# Placzek inelasticity correction at fixed wavelength

## Problem

A monochromatic neutron beam is scattered by a monatomic liquid. A detector at a fixed angle counts the scattered neutrons without analysing their energy.

(a) Write the measured intensity as an integral over the dynamic structure factor.

(b) Find the energy moments of its self and distinct parts.

(c) Expand the intensity in these moments.

(d) Obtain the intensity to first order in the ratio of neutron mass to atomic mass, and reduce it for an incident energy large compared with $k_BT$.

(e) Check the result on free atoms.

(f) Evaluate the correction for a model of a vanadium calibration standard.

## Conventions and premises

The neutron has mass $m$, incident wave vector $\mathbf k_0$ and incident energy $E_0=\hbar^2k_0^2/2m$. It leaves with wave vector $\mathbf k$, and $\theta$ is the full angle between $\mathbf k_0$ and $\mathbf k$. The energy and the wave vector given to the target are

$$E=\hbar\omega=E_0-\frac{\hbar^2k^2}{2m},\qquad \boldsymbol\kappa=\mathbf k_0-\mathbf k ,$$

so $E$ is positive when the neutron loses energy. The symbol $Q$ is reserved for the value that $\kappa$ takes in elastic scattering, $Q=2k_0\sin(\theta/2)$. It labels the position of the detector. With $M$ the atomic mass and $T$ the temperature, three pure numbers are defined:

$$\mu=\frac mM,\qquad \tau=\frac{k_BT}{E_0},\qquad q=\frac{Q^2}{k_0^2}=4\sin^2\frac\theta2\le 4 . \tag{1}$$

Angle brackets around scattering lengths denote the average over nuclei and spin states. Around operators they denote the thermal average.

**P1. Target.** There are $N\gg1$ distinguishable atoms of equal mass in thermal equilibrium, with Hamiltonian

$$H=\sum_j\frac{\mathbf p_j^2}{2M}+U(\mathbf r_1,\dots,\mathbf r_N).$$

The potential $U$ is real, smooth and independent of the momenta, and it confines the atoms. The target is isotropic, and $Q$ lies outside the forward peak that comes from its finite size.

**P2. Scattering.** Each neutron is scattered at most once and is not absorbed in the target. The first Born approximation with the Fermi pseudopotential applies. The bound scattering lengths $b_j$ are real, independent of energy, and uncorrelated with one another and with the positions.

**P3. Detector.** A neutron of wave number $k$ is counted with an efficiency $\eta(k)$ that is smooth and does not vanish at $k_0$.

**P4. Heavy atoms.** The mass ratio satisfies $\mu\ll1$. Orders in $\mu$ refer to $M\to\infty$ at fixed $m$, $U$, $T$, $k_0$ and $\theta$. In this limit the thermal averages of products of the scaled momenta $\mathbf p_j/\sqrt M$ and functions of position tend to finite classical values, and so do their derivatives with respect to $\kappa$.

**P5. Narrow spectrum.** At the wave vectors concerned, the weight of the dynamic structure factor lies at $|E|\ll E_0$, and its moments are smooth functions of $\kappa$. The intensity integral may then be extended over all $E$, expanded in $E/E_0$ and integrated term by term.

**P6. Fast neutrons.** The incident energy satisfies $\tau\ll1$. This premise is first used in Step 10.

## (a) The measured intensity

### Step 1. Cross section

Let $|a\rangle$ and $|f\rangle$ be eigenstates of $H$, let $W_a$ be the Boltzmann probability of $|a\rangle$, and put $A_j=e^{i\boldsymbol\kappa\cdot\mathbf r_j}$. For each pair of atoms define

$$S_{jl}(\kappa,E)=\sum_{a,f}W_a\,\langle a|A_j^\dagger|f\rangle\langle f|A_l|a\rangle\,\delta(E-E_f+E_a). \tag{2}$$

Under P2 the golden rule gives Van Hove's cross section per atom,

$$\frac{d^2\sigma}{d\Omega\,dE}=\frac{k}{k_0}\,\frac1N\sum_{j,l}\langle b_jb_l\rangle\,S_{jl}(\kappa,E).$$

Because the scattering lengths are uncorrelated, $\langle b_jb_l\rangle$ equals $\langle b\rangle^2$ for $j\ne l$ and $\langle b^2\rangle$ for $j=l$. The double sum therefore splits into a distinct part and a self part,

$$S^{d}=\frac1N\sum_{j\ne l}S_{jl},\qquad S^{s}=\frac1N\sum_jS_{jj},$$

whose sum is the dynamic structure factor per unit energy transfer. The cross section becomes

$$\frac{d^2\sigma}{d\Omega\,dE}=\frac{k}{k_0}\Big[\langle b\rangle^2S^{d}(\kappa,E)+\langle b^2\rangle S^{s}(\kappa,E)\Big]. \tag{3}$$

### Step 2. Integration at fixed angle

The detector adds up all final energies, each weighted with its efficiency. A neutron cannot lose more than $E_0$. Normalised to the efficiency for elastic scattering, the measured intensity per atom is

$$I=\int_{-\infty}^{E_0}dE\;\frac{\eta(k)}{\eta(k_0)}\,\frac{d^2\sigma}{d\Omega\,dE}\qquad(\theta\ \text{fixed}). \tag{4}$$

Both $k$ and $\kappa$ vary with $E$ along this path. Introduce

$$x=\frac{E}{E_0},\qquad u=\frac{k}{k_0}=\sqrt{1-x},\qquad z=\frac{\kappa^2}{k_0^2}.$$

The law of cosines, with $2\cos\theta=2-q$, gives the path as

$$z=1+u^2-2u\cos\theta=qu+(u-1)^2 . \tag{5}$$

For either part write $F(z,x)=E_0\,S(\kappa,E)$, and collect the factor $k/k_0$ and the efficiency in one weight $w$. Then

$$I=\langle b\rangle^2J^{d}+\langle b^2\rangle J^{s},\qquad J=\int_{-\infty}^{1}dx\;w(x)\,F\big(z(x),x\big),\qquad w=u\,\frac{\eta(k_0u)}{\eta(k_0)} . \tag{6}$$

## (b) Moments at fixed wave vector

### Step 3. Moments as commutators

Write $LA=[H,A]$. Between eigenstates, $\langle f|LA|a\rangle=(E_f-E_a)\langle f|A|a\rangle$. Multiply (2) by $E^n$ and integrate over $E$ at fixed $\kappa$. The delta function turns $E^n$ into $(E_f-E_a)^n$, each such factor can be replaced by one application of $L$, and completeness removes the sum over $f$:

$$\int dE\;E^n\,S_{jl}(\kappa,E)=\big\langle A_j^\dagger\,L^nA_l\big\rangle . \tag{7}$$

For $n=0$ and $j=l$ the right side is $\langle A_j^\dagger A_j\rangle=1$. The static structure factor is defined by

$$S(\kappa)=\frac1N\sum_{j,l}\big\langle e^{i\boldsymbol\kappa\cdot(\mathbf r_l-\mathbf r_j)}\big\rangle ,$$

and its terms with $j=l$ add up to 1. The zeroth moments are therefore

$$\int S^{s}\,dE=1,\qquad \int S^{d}\,dE=S(\kappa)-1 . \tag{8}$$

### Step 4. First moments

The operator $A_l$ commutes with $U$ and with the momenta of the other atoms. It shifts the momentum of atom $l$ according to $\mathbf p_lA_l=A_l(\mathbf p_l+\hbar\boldsymbol\kappa)$. Applying this rule twice to $\mathbf p_l^2/2M$ gives

$$LA_l=A_l\left(\frac{\hbar\,\boldsymbol\kappa\cdot\mathbf p_l}{M}+E_R\right)=\frac{\hbar}{2M}\,\boldsymbol\kappa\cdot(\mathbf p_lA_l+A_l\mathbf p_l),\qquad E_R=\frac{\hbar^2\kappa^2}{2M}. \tag{9}$$

Here $E_R$ is the recoil energy of a free atom initially at rest.

By P1 the Hamiltonian is real in the position representation, so its eigenfunctions $\psi$ can be chosen real. For any smooth bounded function $G$ of the positions,

$$\int\psi\,(\mathbf p_lG+G\,\mathbf p_l)\,\psi\;d^{3N}r=-i\hbar\int\nabla_l\big(G\psi^2\big)\,d^{3N}r=0, \tag{10}$$

because $\psi$ vanishes at infinity. This holds in each eigenstate and hence in the thermal average.

For the self part, the first form of (9) gives $\langle A_l^\dagger LA_l\rangle=\hbar\boldsymbol\kappa\cdot\langle\mathbf p_l\rangle/M+E_R$. Equation (10) with $G=1$ shows that $\langle\mathbf p_l\rangle=0$, which leaves $E_R$.

For the distinct part, $A_j^\dagger$ commutes with $\mathbf p_l$ because $j\neq l$. The second form of (9) then makes $A_j^\dagger LA_l$ an operator of the kind in (10), with $G=A_j^\dagger A_l$, and its average vanishes. Thus

$$\int E\,S^{s}\,dE=E_R,\qquad \int E\,S^{d}\,dE=0 . \tag{11}$$

Neither first moment depends on the potential or on the temperature.

### Step 5. Second and higher moments

These moments fix what is left out when the expansion stops at the first moment. For $n=2$, one factor $E_f-E_a$ can be assigned to each matrix element in (2), so the moment equals $\langle(LA_j)^\dagger LA_l\rangle$. For $j=l$, equation (9) and isotropy give

$$\int E^2S^{s}\,dE=\left\langle\left(\frac{\hbar\,\boldsymbol\kappa\cdot\mathbf p_l}{M}+E_R\right)^{2}\right\rangle=E_R^2+\frac43E_RK, \tag{12}$$

where $K=\langle\mathbf p_l^2\rangle/2M$ is the mean kinetic energy per atom. By P4, $K$ tends to the classical value $\tfrac32k_BT$. The part of (12) that is of first order in $1/M$ is therefore $2E_Rk_BT$.

For $j\ne l$, the second form of (9) shows that the moment is $\hbar^2/M$ times the average of the symmetrised product of $\boldsymbol\kappa\cdot\mathbf p_j/\sqrt M$, $\boldsymbol\kappa\cdot\mathbf p_l/\sqrt M$ and $A_j^\dagger A_l$. In the classical distribution the momenta of different atoms have zero mean and are independent of each other and of the positions. This average thus tends to zero, and the distinct second moment vanishes faster than $1/M$.

For general $n$, use the scaled momenta $\tilde{\mathbf p}_j=\mathbf p_j/\sqrt M$. The Hamiltonian becomes $\sum_j\tilde{\mathbf p}_j^2/2+U$, and the mass has moved into the commutator of a coordinate with its scaled momentum, which is $i\hbar/\sqrt M$. Each application of $L$ then supplies at least one factor $\hbar/\sqrt M$, multiplying an expression whose average stays finite by P4. The $n$th moment is consequently of order $M^{-n/2}$ or smaller.

### Step 6. Dimensionless form

Define $F_n(z)=\int x^nF(z,x)\,dx$ at fixed $z$. Since $E_R/E_0=\mu z$, Steps 3 to 5 give the following table, in which $o(\mu)$ denotes terms that vanish faster than $\mu$.

| Moment | Self part | Distinct part |
|---|---|---|
| $F_0$ | $1$ | $S(\kappa)-1$ |
| $F_1$ | $\mu z$ | $0$ |
| $F_2$ | $2\mu\tau z+o(\mu)$ | $o(\mu)$ |
| $F_n$, $n\ge3$ | $o(\mu)$ | $o(\mu)$ |

## (c) Expansion of the intensity

The moments are integrals at fixed $z$, whereas (6) is an integral along the path $z(x)$. The two are connected by expanding the weight and the path about the elastic point $x=0$, $z=q$.

### Step 7. Weight and path

Describe the detector near $k_0$ by

$$e_1=\left.\frac{d\ln\eta}{d\ln k}\right|_{k_0},\qquad e_2=\frac{k_0^2\,\eta''(k_0)}{\eta(k_0)} .$$

Taylor's theorem gives $\eta(k_0u)/\eta(k_0)=1+e_1(u-1)+\tfrac12e_2(u-1)^2+\dots$ Multiplication by $u=1+(u-1)$ yields

$$w=1+(1+e_1)(u-1)+\left(e_1+\tfrac12e_2\right)(u-1)^2+\dots$$

The binomial series gives $u-1=-x/2-x^2/8+O(x^3)$, and so $(u-1)^2=x^2/4+O(x^3)$. Therefore

$$w=1-\frac{1+e_1}{2}\,x+\frac{e_1+e_2-1}{8}\,x^2+O(x^3). \tag{13}$$

By (5), the departure of the path from its elastic value is $\Delta=z-q=q(u-1)+(u-1)^2$. The same series gives

$$\Delta=-\frac q2\,x+\frac{2-q}{8}\,x^2+O(x^3). \tag{14}$$

### Step 8. The moment series

Expand $F$ in its first argument at fixed $x$:

$$F(q+\Delta,x)=F(q,x)+\Delta\,\partial_zF(q,x)+\tfrac12\Delta^2\,\partial_z^2F(q,x)+\dots$$

The narrow dependence of $F$ on its second argument is left unexpanded. Multiply this series by (13), insert (14) and collect powers of $x$.

The coefficient of $x$ is $-\tfrac12(1+e_1)F-\tfrac12q\,\partial_zF$. In the coefficient of $x^2$, the derivative $\partial_zF$ receives $(2-q)/8$ from (14) and $(1+e_1)q/4$ from the product of the two linear terms. These add up to $[2+(1+2e_1)q]/8$. The second derivative receives $q^2/8$ from $\tfrac12\Delta^2$.

By P5 the integral can now be taken term by term over all $x$. The derivatives act at fixed $x$, so they can be moved outside the integral, where they act on the moments. With primes denoting $d/dz$ at $z=q$,

$$\begin{aligned}J={}&F_0-\frac{1+e_1}{2}\,F_1-\frac q2\,F_1'\\&+\frac{e_1+e_2-1}{8}\,F_2+\frac{2+(1+2e_1)q}{8}\,F_2'+\frac{q^2}{8}\,F_2''+\dots\end{aligned} \tag{15}$$

The terms not written contain moments with $n\ge3$ and their derivatives, and are $o(\mu)$ by Step 6.

## (d) The Placzek correction

### Step 9. First order in the mass ratio

For the distinct part, $F_1$ vanishes at every $z$, so its derivative vanishes too. The higher moments are $o(\mu)$, and (15) reduces to

$$J^{d}=S(Q)-1+o(\mu). \tag{16}$$

No derivative of $S(Q)$ appears. The reason is that each derivative in (15) comes with at least one power of $x$ and therefore does not act on $F_0$.

For the self part, $F_0=1$, $F_1=\mu q$ and $F_1'=\mu$. The first moment contributes the recoil term

$$P_R=-\frac{1+e_1}{2}\,\mu q-\frac q2\,\mu=-\mu q\left(1+\frac{e_1}{2}\right). \tag{17}$$

It has three sources. The factor $k/k_0$ gives $-\mu q/2$. The change of efficiency with energy transfer gives $-e_1\mu q/2$. The variation of $\kappa$ with energy transfer at fixed angle gives a further $-\mu q/2$.

To first order in $\mu$ the second moment has $F_2=2\mu\tau q$, $F_2'=2\mu\tau$ and $F_2''=0$. It contributes the thermal term

$$P_T=\frac{\mu\tau}{4}\Big[(e_1+e_2-1)q+2+(1+2e_1)q\Big]=\mu\tau\left[\frac12+\frac{3e_1+e_2}{4}\,q\right]. \tag{18}$$

Inserting $J^{s}=1+P_R+P_T+o(\mu)$ and (16) into (6) gives, under P1 to P5,

$$I=\langle b\rangle^2\,[S(Q)-1]+\langle b^2\rangle\,[1+P_R+P_T]+o(\mu). \tag{19}$$

### Step 10. Fast neutrons

Since $q\le4$, equation (18) implies

$$|P_T|\le\mu\tau\left(\tfrac12+|3e_1+e_2|\right)$$

at every angle. For a given detector the thermal term is thus of order $\mu\tau$. Under P6 it is dropped together with the terms $o(\mu)$. What remains comes from the zeroth and first moments:

$$\boxed{\;I=\langle b\rangle^2\,[S(Q)-1]+\langle b^2\rangle\left[1-\frac mM\,\frac{Q^2}{k_0^2}\left(1+\frac{e_1}{2}\right)\right]\;} \tag{20}$$

This is the required result, valid under P1 to P6. Three consequences follow.

First, the correction belongs to the self term and contains no information on the potential. For $\langle b\rangle\ne0$ the structure factor is recovered by a subtraction,

$$S(Q)=1+\frac{I-\langle b^2\rangle(1+P_R)}{\langle b\rangle^2}.$$

Omitting $P_R$ here would add the false term $P_R\langle b^2\rangle/\langle b\rangle^2$, proportional to $Q^2$, to $S(Q)$.

Second, $P_R=-4\mu(1+e_1/2)\sin^2(\theta/2)$. At a given angle and given $e_1$, a shorter wavelength does not reduce the correction. At a given $Q$ and given $e_1$ it falls as $1/E_0$, because that $Q$ is then reached at a smaller angle.

Third, $P_R$ vanishes as $q\to0$, while $P_T$ tends to $\mu\tau/2$. Setting $P_R+P_T=0$ shows that the two cancel at

$$q_*=\frac{2\tau}{4+2e_1-\tau(3e_1+e_2)} . \tag{21}$$

When $e_1>-2$ and the denominator is positive, the thermal term outweighs the recoil term for $q<q_*$. For a given detector, $|P_T|\ll|P_R|$ requires $q\gg\tau$ in addition to $\tau\ll1$.

### Step 11. Detector laws

A black detector has an efficiency independent of $k$, so $e_1=0$. A $1/v$ detector has an efficiency inversely proportional to the neutron speed $v=\hbar k/m$, so $e_1=-1$. Equation (17) gives

$$P_R^{\text{black}}=-\frac mM\frac{Q^2}{k_0^2},\qquad P_R^{1/v}=-\frac12\,\frac mM\frac{Q^2}{k_0^2}. \tag{22}$$

For the $1/v$ detector the efficiency cancels the factor $k/k_0$, so that $w=1$. Its whole correction comes from the variation of $\kappa$ along the path.

Both laws are limits of an absorbing layer whose absorption coefficient is proportional to $1/k$ and which counts every neutron that it absorbs. If $y$ is its thickness in absorption lengths at $k_0$, then $\eta(k_0u)=1-e^{-y/u}$. The first and second derivatives with respect to $u$ at $u=1$ are $-ye^{-y}$ and $(2y-y^2)e^{-y}$. Division by $1-e^{-y}$ gives

$$e_1=-\frac{y}{e^y-1},\qquad e_2=(y-2)\,e_1 . \tag{23}$$

Since $e^y-1>y$ for $y>0$, the slope satisfies $-1<e_1<0$. It tends to the black value for $y\to\infty$ and to the $1/v$ value for $y\to0$.

## (e) Check on free atoms

### Step 12. The integral without the moment expansion

For a free atom of momentum $\mathbf p$, conservation of energy and momentum fixes $E=E_R+\hbar\boldsymbol\kappa\cdot\mathbf p/M$. With a Maxwell distribution of momenta, $E$ is Gaussian with mean $E_R$ and variance $2E_Rk_BT$. In dimensionless form,

$$F^{s}(z,x)=\frac{1}{\sqrt{4\pi\mu\tau z}}\exp\left[-\frac{(x-\mu z)^2}{4\mu\tau z}\right]. \tag{24}$$

Its zeroth, first and second moments are $1$, $\mu z$ and $\mu^2z^2+2\mu\tau z$, in agreement with (8), (11) and (12). Changing the variable in (6) to $u$, with $dx=-2u\,du$, gives

$$J^{s}=\int_0^\infty du\;2u^2\,\frac{\eta(k_0u)}{\eta(k_0)}\,F^{s}\big(z(u),1-u^2\big), \tag{25}$$

where $z(u)$ is the path (5).

### Step 13. Atoms at rest

For $\tau\to0$ the Gaussian becomes $\delta(x-\mu z)$. By (5) the argument of this delta function is

$$g(u)=(1-\mu)+2\mu u\cos\theta-(1+\mu)u^2 .$$

For $\mu<1$ the product of its two roots is negative, so there is one positive root:

$$u_R=\frac{\mu\cos\theta+\sqrt{1-\mu^2\sin^2\theta}}{1+\mu},\qquad |g'(u_R)|=2\sqrt{1-\mu^2\sin^2\theta}.$$

The integral (25) is the remaining integrand at $u_R$ divided by $|g'(u_R)|$:

$$J^{s}=\frac{u_R^2}{\sqrt{1-\mu^2\sin^2\theta}}\;\frac{\eta(k_0u_R)}{\eta(k_0)} . \tag{26}$$

To first order in $\mu$ the square root equals 1, and $u_R=1-\mu(1-\cos\theta)=1-\mu q/2$. The factor $u_R^2$ is then $1-\mu q$, and the ratio of efficiencies is $1-e_1\mu q/2$. Their product is $1-\mu q(1+e_1/2)$, which reproduces (17) without use of the moment series.

## (f) Numerical illustration: a model vanadium standard

The standard is modelled as an isotropic solid whose atoms have the mass of vanadium, given as $M$ = 50.94 amu. It is assumed to scatter purely incoherently, $\langle b\rangle=0$, to have the classical mean kinetic energy, and to satisfy P1, P2, P4 and P5. The distinct term then drops out of (6). The self moments were derived without reference to the liquid state, so (20) applies and reads

$$\frac{I}{\langle b^2\rangle}=1+P_R .$$

The given wavelength is $\lambda=2\pi/k_0$ = 0.5 Å and the given temperature is 300 K. The detector is the absorbing layer of Step 11 with an assumed thickness $y$ = 1. The numbers below belong to this model.

**Parameters.** The incident wave number is $k_0$ = 12.57 Å⁻¹ and the incident energy is $E_0$ = 327 meV. The expansion parameters are $\mu$ = 0.0198 and $\tau$ = 0.0790, both below one tenth. Equation (23) gives $e_1$ = −0.582 and $e_2$ = 0.582, so that $1+e_1/2$ = 0.709.

**One angle in full.** At $\theta$ = 150°, equation (1) gives $q$ = 3.73, which corresponds to $Q$ = 24.3 Å⁻¹. The recoil energy at this wave vector is 24.2 meV, and its ratio to $E_0$ is $\mu q$ = 0.0739. Multiplication by $-(1+e_1/2)$ gives $P_R$ = −0.0524. The thermal term (18), which (20) omits, is $P_T$ = -0.00092.

**Dependence on angle.** The table lists $1+P_R$ for the two limiting detectors, from (22), and for the layer. The last two columns refer to the layer. They give the thermal term and the numerical value of the integral (25) for a free gas (24) of the same mass and temperature.

| $\theta$ (degrees) | $Q$ (Å⁻¹) | $1+P_R$, black | $1+P_R$, $1/v$ | $1+P_R$, layer | $P_T$, layer | $J^s$, free gas |
|---|---|---|---|---|---|---|
| 30 | 6.50 | 0.9947 | 0.9973 | 0.9962 | 0.00066 | 0.9969 |
| 60 | 12.6 | 0.9802 | 0.9901 | 0.9860 | 0.00033 | 0.9865 |
| 90 | 17.8 | 0.9604 | 0.9802 | 0.9719 | -0.00013 | 0.9723 |
| 120 | 21.8 | 0.9406 | 0.9703 | 0.9579 | -0.00058 | 0.9582 |
| 150 | 24.3 | 0.9261 | 0.9631 | 0.9476 | -0.00092 | 0.9479 |

At these five angles the free-gas integral differs from $1+P_R$ by at most 0.00071. By (19) this difference consists of $P_T$ and of terms of higher order in $\mu$. Equation (21) places the cancellation of the recoil and thermal terms at $\theta$ = 13.3°, below all the tabulated angles.

Step 11 gives the three detector laws for which $1+P_R$ is plotted here against $\theta$, with $\mu$ = 0.0198 and, for the layer, $y$ = 1. Each curve falls below 1 in proportion to $\sin^2(\theta/2)$, twice as far for the black detector as for the $1/v$ detector, and the layer lies between these limits. The points, which are the free-gas integral (25) for the layer at $\tau$ = 0.0790, follow the layer's curve closely, so the recoil term accounts for most of the correction at these angles.

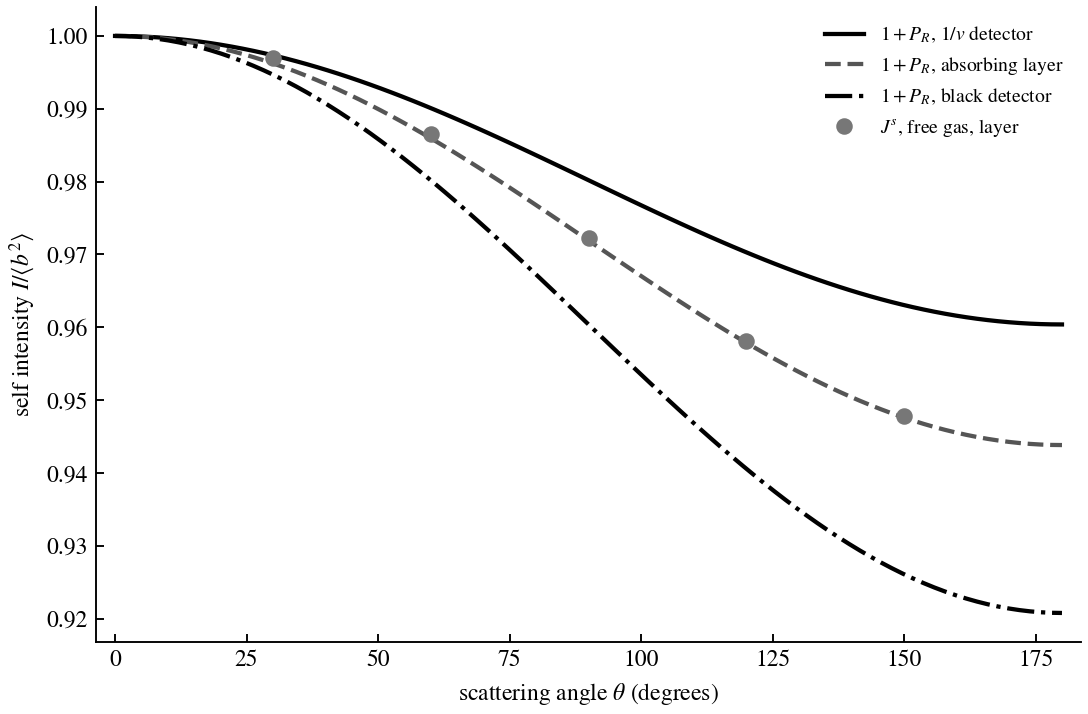

**Effect on the calibration.** The number of counts is $C=D(\theta)\,N\,I$, where the instrument factor $D$ is the product of incident flux, counting time, solid angle and $\eta(k_0)$. With the intensity (20), the standard determines this factor as

$$D=\frac{C}{N\langle b^2\rangle\,(1+P_R)} .$$

If the standard were taken to scatter equally at all angles, the inferred factor would be $D(1+P_R)$, and every sample intensity normalised with it would be too high by the factor $1/(1+P_R)$. For the model standard and the absorbing layer, this recoil error, which leaves out $P_T$, rises from 0.38 % at $\theta$ = 30° to 5.5 % at $\theta$ = 150°.